Fouling of a dry-pump outlet pipe: when is the pressure limit reached?

WRONG ATTEMPT: incompressible pressure drop

Student: Ammonium fluorosilicate, (NH₄)₂SiF₆, coats the outlet pipe of a dry booster pump evenly. The pipe has length L = 10 m and clean radius r0 = 10 mm. Deposit volume grows at a constant rate G, assumed to be 10 cm³ per day, so

π(r0² − r²)L = Gt
r² = r0²(1 − t/tc), with tc = πr0²L/G = 314 days.

A backing pump holds the outlet at p2 = 200 Pa. The inlet pressure p1 starts at p10 = 400 Pa and may rise to p_max = 1200 Pa. The throughput Q = pV̇ is fixed, where V̇ is the volume flow. For laminar flow with viscosity μ,

p1 − p2 = 8μLV̇/(πr⁴), with V̇ constant.

Hence t = tc{1 − √[(p10 − p2)/(p_max − p2)]} = 174 days.

THE SYMPTOM

Lecturer: At the pressure limit, what volume flow passes each end?

Student: Q/p. So the outlet carries 6.0 times the inlet's volume flow.

Lecturer: Yet your formula has a single V̇.

THE FAULTY LINE

Lecturer: It is "p1 − p2 = 8μLV̇/(πr⁴), with V̇ constant".

Student: But the gas is slow! Take nitrogen at 300 K with an assumed viscosity of 1.8 × 10⁻⁵ Pa·s. Even at the limit, the outlet momentum flux, (4/3)ρu² for a parabolic profile with mean speed u, is 15.2 Pa. The pressure drop is 1000 Pa.

Lecturer: That lets you drop inertia. It doesn't fix the density ρ: in an ideal gas at constant temperature, ρ is proportional to p, which changes along the pipe by the factor you just found.

THE MENDED DERIVATION

Lecturer: Assume an ideal gas, constant temperature and viscosity, laminar flow without wall slip or inertia, and steady flow at each moment. Q is the same at every position x. For a thin slice,

V̇ = −(πr⁴/8μ) dp/dx.

Multiply by p and integrate over the length:

Q = πr⁴(p1² − p2²)/(16μL).

Since r⁴ = r0⁴(1 − t/tc)² and Q is fixed,

(p1² − p2²)(1 − t/tc)² = p10² − p2².

Setting p1 = p_max gives

t = tc{1 − √[(p10² − p2²)/(p_max² − p2²)]} = 222 days.

Student: Couldn't I rescue my formula by taking V̇ at the mean pressure, (p1 + p2)/2?

Lecturer: Yes, with V̇ = 2Q/(p1 + p2). That restores the squares, but this V̇ falls as p1 rises. You held it constant.

THE SIZE OF THE ERROR

Student: So how far off was I?

Lecturer: In this model your date comes 48.5 days early, which is 21.8 % of the correct service life. On that date the inlet is at 800 Pa, still below the limit.

Student: Is the error on the early side for other pressures too?

Lecturer: Yes, if p_max > p10 > p2. The correct square root is yours times √[(p10 + p2)/(p_max + p2)]. That factor is below 1, so the correct life is longer.

Service life t is plotted here against the pressure limit p_max, with p10 = 400 Pa, p2 = 200 Pa and tc = 314 days held fixed. Both curves start from zero at p_max = p10, and yours lies below the correct one at every higher limit shown. At the marked limit of 1200 Pa, the vertical gap is the 48.5 days by which your date is early.

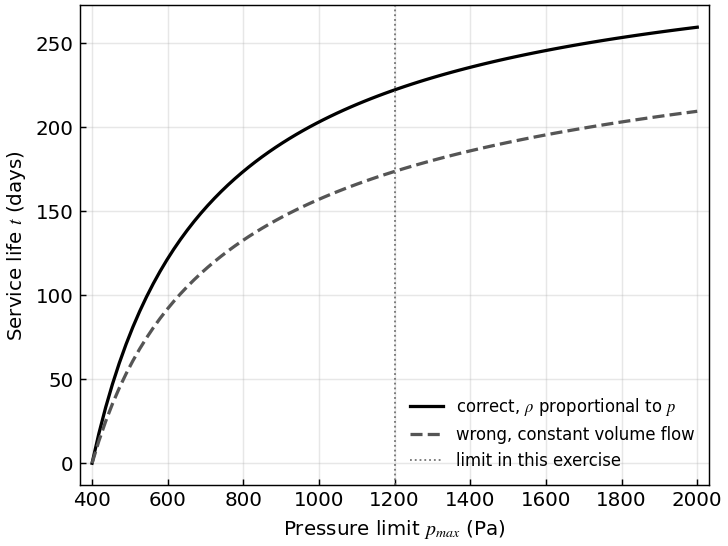

